Dear colleague,

The transit time of electrons through a uniform, field-free base of width $W_B$, with diffusion coefficient $D_n$ and exit velocity $v_x$ at the collector edge, is

$$\tau_B=\frac{W_B^2}{2D_n}+\frac{W_B}{v_x}=\frac{W_B\,(W_B+W_*)}{2D_n},\qquad W_*=\frac{2D_n}{v_x}. \tag{1}$$

The two terms are equal at $W_B=W_*$. The time grows as the square of the width for $W_B\gg W_*$ and in proportion to the width for $W_B\ll W_*$. I derive this for you twice, first from the electron density that carries a steady current, then from the random flight of a single electron, with no use of a diffusion equation. After that I set out what each route assumes and put in numbers for a model of your 100 nm silicon base.

## Shared premises and conventions

The base is the neutral p-type layer $0\le x\le W_B$ of an npn transistor, with the emitter at $x=0$ and the collector at $x=W_B$. Both derivations rest on four premises.

- The layer is planar and uniform, so that the problem is one-dimensional, and its width is fixed.
- No electric field acts on the electrons inside it.
- Injection is low, the electrons move independently of one another, and none recombines in the base.
- All the electrons counted come from the emitter. The equilibrium population is left out, and the collector injects none.

Let $n$ be the electron density and $\Phi$ the particle flux density, positive toward the collector. With $q$ the elementary charge and $A$ the area, the collector current has the magnitude $I_C=qA\,\Phi(W_B)$. The stored electron charge has the magnitude $Q_B=qAN$, where $N=\int_0^{W_B}n\,dx$ is the number of electrons per unit area. I define the transit time as stored charge over current in the steady state:

$$\tau_B=\frac{Q_B}{I_C}=\frac{N}{\Phi(W_B)}. \tag{2}$$

I define the exit velocity as flux over density at the collector edge:

$$\Phi(W_B)=v_x\,n(W_B). \tag{3}$$

Thus $v_x$ is the mean velocity of all the electrons at that edge, including any that move back toward the emitter.

## First derivation: the charge stored by diffusion

Conservation of electrons and Fick's law with a constant $D_n$ read

$$\frac{\partial n}{\partial t}+\frac{\partial\Phi}{\partial x}=0,\qquad \Phi=-D_n\frac{\partial n}{\partial x}. \tag{4}$$

In the steady state the first equation makes $\Phi$ independent of $x$. The second then makes the density a straight line of slope $-\Phi/D_n$. Equation (3) fixes the value of this line at the collector edge as $\Phi/v_x$, so that

$$n(x)=\frac{\Phi}{v_x}+\frac{\Phi}{D_n}\,(W_B-x). \tag{5}$$

The profile is a triangle standing on a uniform pedestal. The triangle supplies the gradient that drives the flux through the base, and the pedestal supplies the density needed to carry that flux out at the velocity $v_x$. Integration over the base gives

$$N=\int_0^{W_B}n\,dx=\Phi\left(\frac{W_B}{v_x}+\frac{W_B^2}{2D_n}\right). \tag{6}$$

Division by $\Phi$, as (2) prescribes, gives (1). The quadratic term is the charge of the triangle per unit current, and the linear term is that of the pedestal. In the limit $v_x\to\infty$ the pedestal vanishes and $W_B^2/(2D_n)$ remains. From (5), the ratio of the densities at the two edges is

$$\frac{n(W_B)}{n(0)}=\frac{W_*}{W_*+2W_B}. \tag{7}$$

For $W_B\ll W_*$ this ratio tends to 1. The base is then filled evenly, its charge at a given current is proportional to its width, and the scaling is linear.

### The same time as a radio-frequency delay

The same equations connect $\tau_B$ with the response to a signal. Let small variations of $n$ and $\Phi$ go as $e^{st}$, with $s=i\omega$ and $\omega=2\pi f$, and let a prime denote $d/dx$. For the amplitudes, (4) becomes $sn=-\Phi'$ and $\Phi=-D_nn'$. Hence $\Phi''=\kappa^2\Phi$ with $\kappa^2=s/D_n$, and (3) becomes $\Phi'(W_B)=-s\,\Phi(W_B)/v_x$. The solution that meets this condition is

$$\Phi(x)=\Phi(W_B)\left[\cosh\kappa(W_B-x)+\frac{s}{\kappa v_x}\sinh\kappa(W_B-x)\right].$$

The base transport factor $\alpha_T=\Phi(W_B)/\Phi(0)$ therefore obeys

$$\frac{1}{\alpha_T}=\cosh\kappa W_B+\frac{s}{\kappa v_x}\sinh\kappa W_B. \tag{8}$$

The right side is even in $\kappa$, so the sign of the root does not matter. Expanding the hyperbolic functions gives

$$\frac{1}{\alpha_T}=1+s\tau_B+b_1s^2+\dots,\qquad b_1=\frac{W_B^4}{24D_n^2}+\frac{W_B^3}{6D_nv_x}. \tag{9}$$

To first order in frequency, the electron current at the collector edge lags that at the emitter edge by the phase $\omega\tau_B$. Suppose further that the base terminal supplies just the difference of these two currents, with no hole injection and no junction capacitance. The current gain is then $\beta=\alpha_T/(1-\alpha_T)$, which by (9) approaches $1/(i\omega\tau_B)$ at low frequency. The product $f|\beta|$ tends to

$$f_B=\frac{1}{2\pi\tau_B}, \tag{10}$$

which is the extrapolated unity-gain frequency of the base alone.

## Second derivation: the mean exit time of one electron

Now set Fick's law aside and follow one electron. It moves along $x$ with velocity $+v$ or $-v$. In each element of path $dx$ it reverses direction with probability $dx/\lambda$, whatever its past, so that $\lambda$ is the mean path between reversals. On reaching the collector edge it leaves with a fixed probability $p$, where $0<p\le1$, and otherwise turns back at once.

### From stored charge to a waiting time

Let $n_+$ and $n_-$ be the densities of electrons moving toward and away from the collector, so that $n=n_++n_-$ and $\Phi=v(n_+-n_-)$. At the emitter edge the second relation reads

$$v\,n_+(0)=\Phi+v\,n_-(0).$$

The entering flux equals the net flux plus the flux that returns to the emitter. A reflecting wall at $x=0$, together with a source that launches electrons toward the collector at the rate $\Phi$ per unit area, imposes this same condition. Since the electrons are independent and have no memory, I may replace the emitter by that wall and source without changing any steady density.

Let $P(t)$ be the probability that a launched electron is still in the base after a time $t$. Of the electrons launched between $t$ and $t+dt$ ago, $\Phi P(t)\,dt$ per unit area are still present. Adding up all ages gives

$$N=\Phi\int_0^\infty P(t)\,dt.$$

The exit time has the probability density $-dP/dt$, and an integration by parts shows that the integral is its mean. By (2), $\tau_B$ is therefore the mean exit time of an electron launched from a reflecting emitter edge. Through the reflections, this time includes the stay in the base of those electrons that go back to the emitter.

### Equations for the mean time

Let $T_+(x)$ and $T_-(x)$ be the mean times still to be spent in the base by an electron at $x$ that moves toward or away from the collector. An electron moving toward the collector covers $dx$ in the time $dx/v$, and it has then either kept or reversed its direction. To first order in $dx$,

$$T_+(x)=\frac{dx}{v}+\left(1-\frac{dx}{\lambda}\right)T_+(x+dx)+\frac{dx}{\lambda}\,T_-(x+dx).$$

The equation for $T_-(x)$ follows by exchanging the two signs and replacing $x+dx$ by $x-dx$. With $\Delta=T_--T_+$, the limit $dx\to0$ gives

$$T_+'=-\frac1v-\frac{\Delta}{\lambda},\qquad T_-'=\frac1v-\frac{\Delta}{\lambda}. \tag{11}$$

At the emitter edge a returning electron is turned round at once. At the collector edge an arriving electron has no time left with probability $p$, and it starts back with probability $1-p$. The boundary conditions are thus

$$T_-(0)=T_+(0),\qquad T_+(W_B)=(1-p)\,T_-(W_B). \tag{12}$$

### Solution

Subtracting the first of equations (11) from the second gives $\Delta'=2/v$. Since $\Delta(0)=0$, we have $\Delta=2x/v$. I insert this in the equation for $T_+$ and integrate from the emitter edge:

$$T_+(x)=T_+(0)-\frac{x}{v}-\frac{x^2}{v\lambda}.$$

With $T_-=T_++\Delta$, the collector condition becomes $p\,T_+(W_B)=(1-p)\,2W_B/v$. Combining the last two relations at $x=W_B$ gives

$$\tau_B=T_+(0)=\frac{W_B^2}{v\lambda}+\frac{W_B}{v}+\frac{1-p}{p}\,\frac{2W_B}{v}. \tag{13}$$

The first two terms are the mean time to reach the collector edge for the first time, as you see by setting $p=1$. They consist of the delay caused by reversals and the time of a straight flight. The third term is the cost of being turned back at that edge. This happens $(1-p)/p$ times on average, and each return to the edge takes the mean time $\Delta(W_B)=2W_B/v$. That return time is independent of $\lambda$ and linear in the width.

### Identifying the two coefficients

It remains to express $D_n$ and $v_x$ through $v$, $\lambda$ and $p$, and I do so without using (1). In an unbounded medium, reversals occur at the rate $v/\lambda$, and each changes the velocity by minus twice its value. The velocity autocorrelation function therefore decays as $v^2e^{-2vt/\lambda}$. For a stationary velocity process with an integrable autocorrelation, the Green–Kubo relation gives the diffusion coefficient as the time integral of that function:

$$D_n=\int_0^\infty v^2e^{-2vt/\lambda}\,dt=\frac{v\lambda}{2}. \tag{14}$$

At the collector edge the electrons moving backward are those just turned back, so $n_-=(1-p)\,n_+$. The flux there is $p\,v\,n_+$ and the density is $(2-p)\,n_+$. Definition (3) gives

$$v_x=\frac{p}{2-p}\,v. \tag{15}$$

By (14), the first term of (13) is $W_B^2/(2D_n)$. The other two add up to $(2-p)W_B/(pv)$, which by (15) is $W_B/v_x$. This is (1) again.

## What each route assumes

**The first route** adds two premises to the shared ones. Fick's law holds with one constant $D_n$ at every point, up to both edges, and $v_x$ is a constant independent of the current. For the transit time these are needed in the steady state. For the frequency response (8), the flux must also follow the gradient, and the exit flux the edge density, without delay.

This route needs no velocity distribution and no scattering mechanism, and it takes $D_n$ and $v_x$ as given. It needs no law of emitter injection either, because $\Phi$ cancels between (6) and (2). Since it contains no mean free path, Fick's law in a base as thin as $W_*$ enters it as a premise.

**The second route** assumes a definite motion: one speed along $x$ for all electrons, reversals without memory at a uniform rate, and an instantaneous decision at the collector edge with a fixed probability. In return it assumes no relation between flux and gradient, and no inequality between $W_B$ and $\lambda$. Within this model, (1) holds for every ratio $W_B/\lambda$. Because (15) gives $v_x\le v$, the transit time cannot fall below the straight flight time $W_B/v$.

This route also relates the crossover width to the scattering length. From (14) and (15),

$$W_*=\frac{2-p}{p}\,\lambda\ \ge\ \lambda. \tag{16}$$

For $p=1$ the crossover lies at $\lambda$. The linear regime is then ballistic, because the probability $e^{-W_B/\lambda}$ of crossing without a reversal tends to 1 for $W_B\ll W_*$. For $p\ll1$ there is a range $\lambda\ll W_B\ll W_*$ in which electrons reverse many times per crossing and the scaling is nevertheless linear. If you find a linear width dependence, that fact by itself does not establish ballistic transport.

**The reason they agree** appears when the second model is written for densities. Counting the electrons that enter and leave each stream gives

$$\frac{\partial n_\pm}{\partial t}\pm v\frac{\partial n_\pm}{\partial x}=\pm\frac{v}{\lambda}\,(n_--n_+).$$

The sum of these two equations is the conservation law in (4). Their difference, multiplied by $\lambda/2$, is

$$\frac{\lambda}{2v}\frac{\partial\Phi}{\partial t}+\Phi=-D_n\frac{\partial n}{\partial x}. \tag{17}$$

In the steady state this is Fick's law, at any width. The flight model thus implies the steady premise of the first route.

**They differ in time-dependent response**, because the flux in (17) relaxes over the time $\lambda/(2v)=D_n/v^2$. Repeating the steps that led to (8) gives the same formula with

$$\kappa^2=\frac{s}{D_n}+\frac{s^2}{v^2}.$$

The term of first order in $s$ is still $s\tau_B$, but the coefficient of $s^2$ becomes

$$b_2=b_1+\frac{W_B^2}{2v^2}. \tag{18}$$

In the limit $D_n\to\infty$ with $v_x=v$, the flight model gives $\alpha_T=e^{-sW_B/v}$, a pure delay. The diffusion equation in the same limit gives $\alpha_T=1/(1+sW_B/v)$, a single pole. Both have $\tau_B=W_B/v$, so a measurement of the low-frequency delay cannot distinguish them.

## Numbers for a model of your base

No measured property of silicon enters what follows, and the results belong to the model. I take your width of 100 nm with the assumed values $D_n$ = 10 cm²/s and $v_x$ = 5.0 × 10⁶ cm/s. The crossover width is then $W_*$ = 40 nm.

The diffusion term is 5 ps and the exit term is 2 ps, which add up to $\tau_B$ = 7 ps. The exit term is the smaller one and makes up 28.6 percent of the total. By (7), the density at the collector edge is 0.167 times that at the emitter edge. Equation (10) gives $f_B$ = 22.7 GHz, against 31.8 GHz for an infinite exit velocity.

For the flight model I also assume the speed $v$ = 1.0 × 10⁷ cm/s. Equations (14) and (15) then require $\lambda$ = 20 nm and $p$ = 0.667. The second-order coefficients are $b_1$ = 7.50 ps² and $b_2$ = 8 ps². At the frequency $f_B$, equation (8) gives $|\alpha_T|$ = 0.767 for the diffusion equation and 0.772 for the flight model.

To describe the width scaling, I hold $D_n$ and $v_x$ fixed and define a local exponent $m$. Differentiating (1) gives

$$m=\frac{d\ln\tau_B}{d\ln W_B}=\frac{2W_B+W_*}{W_B+W_*}. \tag{19}$$

It falls from 2 in a wide base, through 3/2 at $W_B=W_*$, toward 1 in a thin base. The model gives these values:

| $W_B$ (nm) | $W_B^2/(2D_n)$ (ps) | $W_B/v_x$ (ps) | $\tau_B$ (ps) | $m$ |
|---|---|---|---|---|
| 400 | 80 | 8 | 88 | 1.91 |
| 100 | 5 | 2 | 7 | 1.71 |
| 40 | 0.800 | 0.800 | 1.60 | 1.50 |
| 10 | 0.0500 | 0.200 | 0.250 | 1.20 |

Halving the width from 100 nm shortens the transit time by a factor of 3.11, where the quadratic law gives 4. If you read the model's transit time at 100 nm with the quadratic law, you obtain the apparent diffusion coefficient $W_B^2/(2\tau_B)=D_n/(1+W_*/W_B)$. This is 7.14 cm²/s, below the value put in.

Where does your base lie between the linear and the quadratic law? The plot shows $\tau_B$ and its two terms against $W_B$ on logarithmic axes, with $D_n$ = 10 cm²/s and $v_x$ = 5.0 × 10⁶ cm/s held fixed, so that the slope of the curve for $\tau_B$ is the exponent $m$. That curve bends gradually from the exit term to the diffusion term around their crossing at $W_*$ = 40 nm, and your 100 nm base lies on the quadratic side but still within the bend.

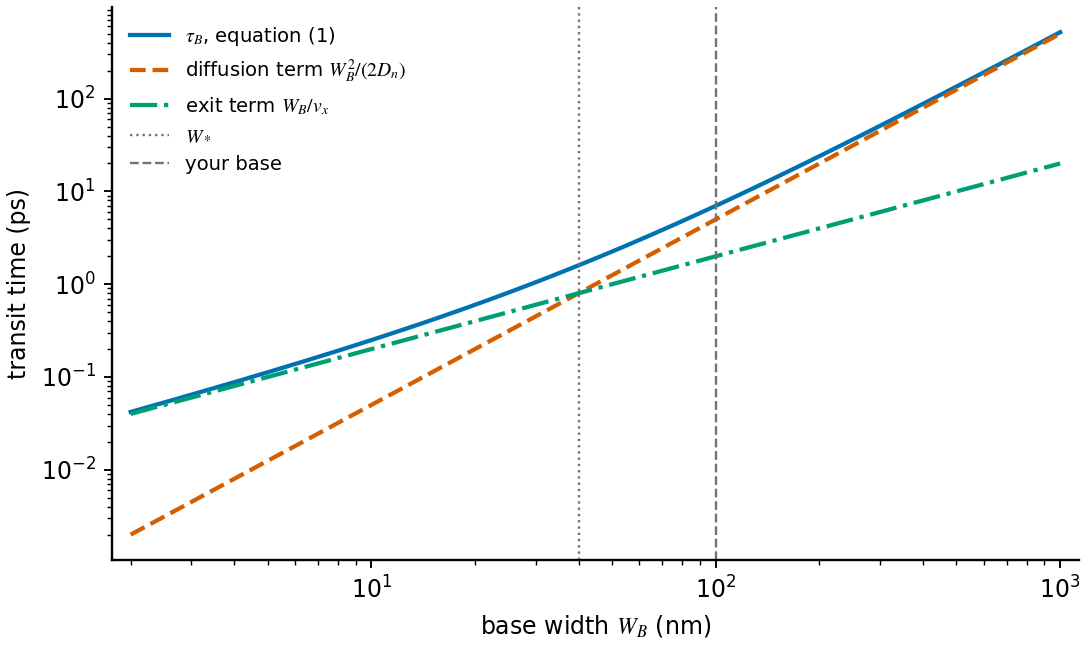

You can separate the two coefficients with a series of bases that differ in width and share $D_n$ and $v_x$. Dividing (1) by the width gives

$$\frac{\tau_B}{W_B}=\frac{1}{v_x}+\frac{W_B}{2D_n},$$

so that $\tau_B/W_B$ plotted against $W_B$ is a straight line. Its slope is $1/(2D_n)$, its intercept at zero width is $1/v_x$, and its extension crosses the width axis at $-W_*$.